# Exact line minimisation on the normalisation circle

## 1. Premises and conventions

1. States lie in a complex space of finite dimension $N_{\mathrm b}$ with an orthonormal basis. The product $\langle x|y\rangle$ is antilinear in $x$, and $\|x\|^2=\langle x|x\rangle$.
2. $H$ is Hermitian and does not depend on the state being varied. In a self-consistent calculation this means that the potential is frozen during the step.
3. A set of $m$ orthonormal states $\chi_1,\dots,\chi_m$ is held fixed. They need not be eigenvectors of $H$, and $m=0$ is allowed.
4. The trial state $\psi$ is normalised and orthogonal to every $\chi_j$. The vector $H\psi$ is stored.
5. A search direction $d$ is given.

With fixed occupations $f>0$ and $f_j$, the band energy is

$$E_{\mathrm{band}}=f\,\langle\psi|H|\psi\rangle+\sum_{j=1}^m f_j\,\langle\chi_j|H|\chi_j\rangle .$$

The sum is constant by premises 2 and 3. The problem is therefore to minimise $\langle\psi|H|\psi\rangle$ along $d$ while all the states stay orthonormal.

## 2. The circle

Define

$$P=1-\sum_{j=1}^m|\chi_j\rangle\langle\chi_j| ,\qquad Q=P-|\psi\rangle\langle\psi| .$$

Since $\psi,\chi_1,\dots,\chi_m$ are orthonormal, $P$ and $Q$ are Hermitian projectors, with $P\psi=\psi$ and $Q\psi=0$. Suppose $Qd\neq0$ and set

$$\phi=\frac{Qd}{\|Qd\|}. \tag{1}$$

Then $\|\phi\|=1$, $\langle\psi|\phi\rangle=0$ and $\langle\chi_j|\phi\rangle=0$. For real $t$ let

$$\psi(t)=\psi\cos t+\phi\sin t . \tag{2}$$

Both constraints hold for every $t$:

$$\|\psi(t)\|^2=\cos^2t+\sin^2t+2\sin t\cos t\,\operatorname{Re}\langle\phi|\psi\rangle=1,$$

$$\langle\chi_j|\psi(t)\rangle=\langle\chi_j|\psi\rangle\cos t+\langle\chi_j|\phi\rangle\sin t=0 .$$

So (2) is a great circle of the unit sphere, the *normalisation circle*. It passes through $\psi$ at $t=0$ with tangent $\phi$.

The circle contains the normalised straight line. For real $s=\tan t$ with $|t|<\pi/2$,

$$\frac{\psi+s\phi}{\sqrt{1+s^2}}=\psi\cos t+\phi\sin t .$$

The value $t=\pi/2$ adds $\phi$ itself. Because $\psi(t+\pi)=-\psi(t)$ has the same energy as $\psi(t)$, it suffices to search $-\pi/2<t\le\pi/2$.

## 3. Energy on the circle

Name the matrix elements

$$E_\psi=\langle\psi|H|\psi\rangle,\qquad E_\phi=\langle\phi|H|\phi\rangle,\qquad h=\langle\phi|H|\psi\rangle,\qquad b=\operatorname{Re}h .$$

Hermiticity makes $E_\psi$ and $E_\phi$ real and gives $\langle\psi|H|\phi\rangle=h^*$. By premise 2 none of these depends on $t$. Insert (2) into $E(t)=\langle\psi(t)|H|\psi(t)\rangle$ and use $h+h^*=2b$:

$$E(t)=E_\psi\cos^2t+E_\phi\sin^2t+2b\sin t\cos t .$$

Now use $\cos^2t=\tfrac12(1+\cos2t)$, $\sin^2t=\tfrac12(1-\cos2t)$ and $2\sin t\cos t=\sin2t$. With

$$\bar E=\frac{E_\psi+E_\phi}{2},\qquad \Delta=\frac{E_\phi-E_\psi}{2},$$

the energy becomes

$$E(t)=\bar E-\Delta\cos2t+b\sin2t . \tag{3}$$

This is a constant plus harmonics in $2t$. No expansion in $t$ was made, so three real numbers fix the energy on the whole circle.

## 4. The minimum

### Stationary points

Differentiate (3):

$$E'(t)=2\Delta\sin2t+2b\cos2t .$$

In particular the initial slope is $E'(0)=2b$. For $\Delta\neq0$, the condition $E'(t)=0$ reads

$$\boxed{\tan2t=-\frac{b}{\Delta}=\frac{2\operatorname{Re}\langle\phi|H|\psi\rangle}{E_\psi-E_\phi}} \tag{4}$$

The function $\tan2t$ has period $\pi/2$, so (4) has two solutions in the search interval. The next step decides which is the minimum.

### Choice of branch

Let

$$R=\sqrt{\Delta^2+b^2}.$$

If $R=0$, the energy is constant and $\psi$ may be kept. If $R>0$, the point $(\Delta/R,\,-b/R)$ lies on the unit circle. It defines a unique $t_*$ in $(-\pi/2,\pi/2]$ through

$$\cos2t_*=\frac{\Delta}{R},\qquad \sin2t_*=-\frac bR . \tag{5}$$

Substitute $\Delta=R\cos2t_*$ and $b=-R\sin2t_*$ in (3), and apply the addition theorem of the cosine:

$$E(t)=\bar E-R\,(\cos2t\cos2t_*+\sin2t\sin2t_*)=\bar E-R\cos\big[2(t-t_*)\big]. \tag{6}$$

The cosine is at most 1, with equality at $t=t_*$. Hence $t_*$ is the global minimum on the circle, and $E_{\min}=\bar E-R$:

$$\boxed{E_{\min}=\frac{E_\psi+E_\phi}{2}-\sqrt{\left(\frac{E_\phi-E_\psi}{2}\right)^2+\big(\operatorname{Re}\langle\phi|H|\psi\rangle\big)^2}} \tag{7}$$

The other solution of (4) lies $\pi/2$ away from $t_*$. By (6) it is the maximum, $\bar E+R$.

The principal value $t_{\mathrm p}=\tfrac12\arctan(-b/\Delta)$ has $\cos2t_{\mathrm p}>0$. Comparison with (5) shows that it is the minimum for $\Delta>0$ and the maximum for $\Delta<0$. The cases that follow from (5) are:

| Case | Minimising angle |
|---|---|
| $b\neq0$, $\Delta>0$ | $0<\lvert t_*\rvert<\pi/4$ |
| $b\neq0$, $\Delta=0$ | $\lvert t_*\rvert=\pi/4$ |
| $b\neq0$, $\Delta<0$ | $\pi/4<\lvert t_*\rvert<\pi/2$ |
| $b=0$, $\Delta>0$ | $t_*=0$ |
| $b=0$, $\Delta<0$ | $t_*=\pi/2$ |

In the first three rows the sign of $t_*$ is opposite to that of $b$.

### A form with a single branch

For $b\neq0$ we have $R>|\Delta|$. The half-angle formula $\tan t=\sin2t/(1+\cos2t)$ and the identity $(R-\Delta)(R+\Delta)=b^2$ give

$$\tan t_*=-\frac{b}{R+\Delta}=\frac{\Delta-R}{b}. \tag{8}$$

Here $|t_*|<\pi/2$, so the principal arctangent of (8) is the minimum for either sign of $\Delta$. The first form contains no cancellation for $\Delta\ge0$, the second none for $\Delta<0$.

### Energy gained

Since $E_\psi=\bar E-\Delta$, the step lowers the energy by

$$\delta=E_\psi-E_{\min}=R-\Delta\ \ge\ 0 .$$

For $b\neq0$, equation (8) turns this into

$$\delta=\frac{b^2}{R+\Delta}=-b\tan t_*\ >\ 0 . \tag{9}$$

The band energy falls by $f\delta$.

## 5. The phase of the direction

The circle consists of real combinations of $\psi$ and $\phi$. The minimum over normalised complex combinations is, by the Rayleigh–Ritz theorem, the lower eigenvalue of

$$\begin{pmatrix}E_\psi&h^*\\ h&E_\phi\end{pmatrix}.$$

The characteristic equation is $(\lambda-\bar E)^2=\Delta^2+|h|^2$, so

$$\lambda_-=\bar E-\sqrt{\Delta^2+b^2+(\operatorname{Im}h)^2}. \tag{10}$$

Comparison with (7) gives $E_{\min}\ge\lambda_-$, with equality if and only if $h$ is real.

For $h\neq0$, replace $\phi$ by $-(h/|h|)\,\phi$. This leaves $E_\phi$ unchanged and, by antilinearity, turns $h$ into $-(h^*/|h|)\,h=-|h|$. The minimum on the new circle is then $\lambda_-$. The vector $H\phi$ is multiplied by the same phase factor and need not be recomputed.

## 6. Directions built from the residual

Define the projected residual

$$r=QH\psi=P\,(H-E_\psi)\,\psi .$$

Using $Q\phi=\phi$, the Hermiticity of $Q$, and then (1) with $Qr=r$,

$$h=\langle\phi|QH\psi\rangle=\langle\phi|r\rangle=\frac{\langle d|r\rangle}{\|Qd\|}.$$

Take $d=-Kr$, where the preconditioner $K$ is Hermitian and $\langle r|K|r\rangle>0$. Every positive definite $K$ meets this condition when $r\neq0$. Then $\langle r|Qd\rangle=-\langle r|K|r\rangle\neq0$, so $Qd\neq0$, as (1) requires. Moreover

$$h=b=-\frac{\langle r|K|r\rangle}{\|QKr\|}<0 . \tag{11}$$

There are three consequences:

- The angle satisfies $0<t_*<\pi/2$, by (5).
- The energy decreases strictly, by (9).
- The line minimum equals $\lambda_-$, because $h$ is real.

**Steepest descent.** For $K=1$, equation (11) gives $b=-\|r\|$. Let $W$ be the difference between the largest and smallest eigenvalues of $H$. Both $\bar E+R$ and $\bar E-R$ are expectation values in normalised states, so $2R\le W$. With $\Delta\le R$, equation (9) yields

$$\delta\ \ge\ \frac{b^2}{2R}\ \ge\ \frac{\|r\|^2}{W}. \tag{12}$$

Repeat the step with the same $H$ and the same $\chi_j$. The total gain cannot exceed $W$, so the successive residuals obey $\sum_n\|r_n\|^2\le W^2$. Hence $r_n\to0$.

## 7. Cost of a step

1. From the stored $H\psi$, form $E_\psi$ and $r$. Stop if $r=0$.
2. Form $d=-Kr$, and obtain $\phi$ from (1).
3. Apply $H$ to $\phi$.
4. Form $E_\phi=\langle\phi|H\phi\rangle$ and $b=\operatorname{Re}\langle\phi|r\rangle$. Obtain $t_*$ from (8) and $E_{\min}$ from (7).
5. Update the state and its stored image:

$$\psi_{\mathrm{new}}=\psi\cos t_*+\phi\sin t_*,\qquad H\psi_{\mathrm{new}}=(H\psi)\cos t_*+(H\phi)\sin t_* . \tag{13}$$

The second relation follows from the linearity of the fixed operator $H$. It restores premise 4 for the next step. Thus **one line minimisation costs one application of $H$**, the one in item 3. A run of $n$ steps costs $n+1$ applications, counting the initial $H\psi$.

Each projection with $Q$ takes $m+1$ inner products and as many vector updates. For a diagonal $K$, the remaining work per step is therefore $O\big((m+1)N_{\mathrm b}\big)$. A sweep with one step for each of $M$ occupied states has $m\le M-1$. With the images stored, it costs $M$ applications of $H$ and $O(M^2N_{\mathrm b})$ further operations.

## 8. Illustration: a nearly-free-electron state at N

### Model

Take a model nearly-free-electron wiring metal with a body-centred cubic lattice and an assumed cubic lattice constant $a$ = 4.0 Å. Its reciprocal vectors are $\mathbf G=(2\pi/a)(n_1,n_2,n_3)$, with integers of even sum. The potential has an assumed Fourier coefficient $U$ = 0.25 eV on the twelve shortest vectors, which are of type $(1,1,0)$. All its other coefficients are zero. The numbers below belong to this model.

The N point is $\mathbf k=(2\pi/a)(\tfrac12,\tfrac12,0)$. Keep the plane waves $\mathbf q=\mathbf k+\mathbf G$ with $q^2\le\tfrac32(2\pi/a)^2$. There are six; in units of $2\pi/a$,

$$\mathbf q_{1,2}=\pm(\tfrac12,\tfrac12,0),\qquad \mathbf q_{3,4}=(\tfrac12,-\tfrac12,\pm1),\qquad \mathbf q_{5,6}=(-\tfrac12,\tfrac12,\pm1).$$

The first two have kinetic energy $\varepsilon=\pi^2\hbar^2/(m_ea^2)$ = 4.700 eV, with $m_e$ the electron mass. The other four have $3\varepsilon$. Two waves are coupled by $U$ when they differ by a shortest $\mathbf G$:

$$H=\begin{pmatrix}\varepsilon&U&U&U&U&U\\U&\varepsilon&U&U&U&U\\U&U&3\varepsilon&0&U&0\\U&U&0&3\varepsilon&0&U\\U&U&U&0&3\varepsilon&0\\U&U&0&U&0&3\varepsilon\end{pmatrix}.$$

### Spectrum for comparison

Multiplication by $H$ shows:

- $|1\rangle-|2\rangle$ has eigenvalue $\varepsilon-U$.
- $|3\rangle-|5\rangle$ and $|4\rangle-|6\rangle$ have eigenvalue $3\varepsilon-U$.
- $|3\rangle-|4\rangle+|5\rangle-|6\rangle$ has eigenvalue $3\varepsilon+U$.
- The normalised sums over the first two and over the last four waves form a block with diagonal $\varepsilon+U$, $3\varepsilon+U$ and coupling $2\sqrt2\,U$. Its eigenvalues are $2\varepsilon+U\pm\sqrt{\varepsilon^2+8U^2}$.

For $0<U<\varepsilon$, which holds here, $(\varepsilon+2U)^2>\varepsilon^2+8U^2$. The lowest eigenvalue is therefore $\varepsilon-U$ = 4.450 eV.

### One step

Start from $\psi=|1\rangle$, with $m=0$. The first column of $H$ gives $E_\psi=\varepsilon$ and $r=U\sum_{j=2}^6|j\rangle$. Choose $K=\operatorname{diag}(1,1,\kappa,\kappa,\kappa,\kappa)$ with $\kappa\ge0$, so that $\langle r|K|r\rangle=U^2(1+4\kappa)>0$. Equations (1) and (11) give

$$\phi=-\frac{|2\rangle+\kappa\sum_{j=3}^6|j\rangle}{\sqrt{1+4\kappa^2}},\qquad b=-\frac{(1+4\kappa)\,U}{\sqrt{1+4\kappa^2}} .$$

One application of $H$ gives

$$E_\phi=\frac{(1+12\kappa^2)\,\varepsilon+(8\kappa+4\kappa^2)\,U}{1+4\kappa^2},\qquad \Delta=\frac{4\kappa^2\varepsilon+(4\kappa+2\kappa^2)\,U}{1+4\kappa^2}.$$

The choice $\kappa=1$ is steepest descent. For $\kappa=\tfrac13$, $K$ is proportional to the inverse kinetic energy. For $\kappa=0$ the direction is confined to the degenerate partner $|2\rangle$. Equations (7) to (9) give:

| $\kappa$ | $\Delta$ (eV) | $b$ (eV) | $t_*$ (degrees) | $E_{\min}$ (eV) | $\delta$ (meV) |
|---|---|---|---|---|---|
| 1 | 4.060 | -0.559 | 3.92 | 4.662 | 38.3 |
| 1/3 | 1.716 | -0.485 | 7.90 | 4.633 | 67.3 |
| 0 | 0 | -0.250 | 45.00 | 4.450 | 250.0 |

In the first row $\|r\|^2=5U^2$ and $W=\varepsilon+2U+\sqrt{\varepsilon^2+8U^2}$ = 9.95 eV. The gain exceeds the bound (12), which is 31.4 meV.

Of the three directions, steepest descent has the steepest initial slope $2b$ and the smallest gain. Its weight on the waves of kinetic energy $3\varepsilon$ raises $\Delta$, and with it the denominator of (9).

The gain $\delta$ of one step from $|1\rangle$ falls steadily as $\kappa$ grows, from 250.0 meV at $\kappa=0$ to 38.3 meV at $\kappa=1$, which is just where $|b|$, half the magnitude of the initial slope, is largest. Both are plotted for $\varepsilon$ = 4.700 eV and $U$ = 0.25 eV. The vertical lines mark the inverse kinetic energy, $\kappa=\tfrac13$, and steepest descent, $\kappa=1$.

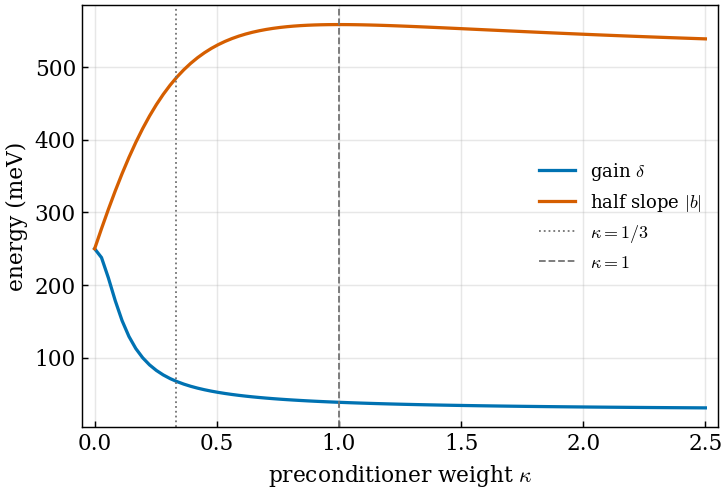

In the last row $\Delta=0$ and $b=-U$, so (5) gives $t_*=\pi/4$. By (13) the new state is $(|1\rangle-|2\rangle)/\sqrt2$. This circle passes through the lowest eigenvector at N, and a single step reaches its energy, $E_{\min}=\varepsilon-U$ = 4.450 eV.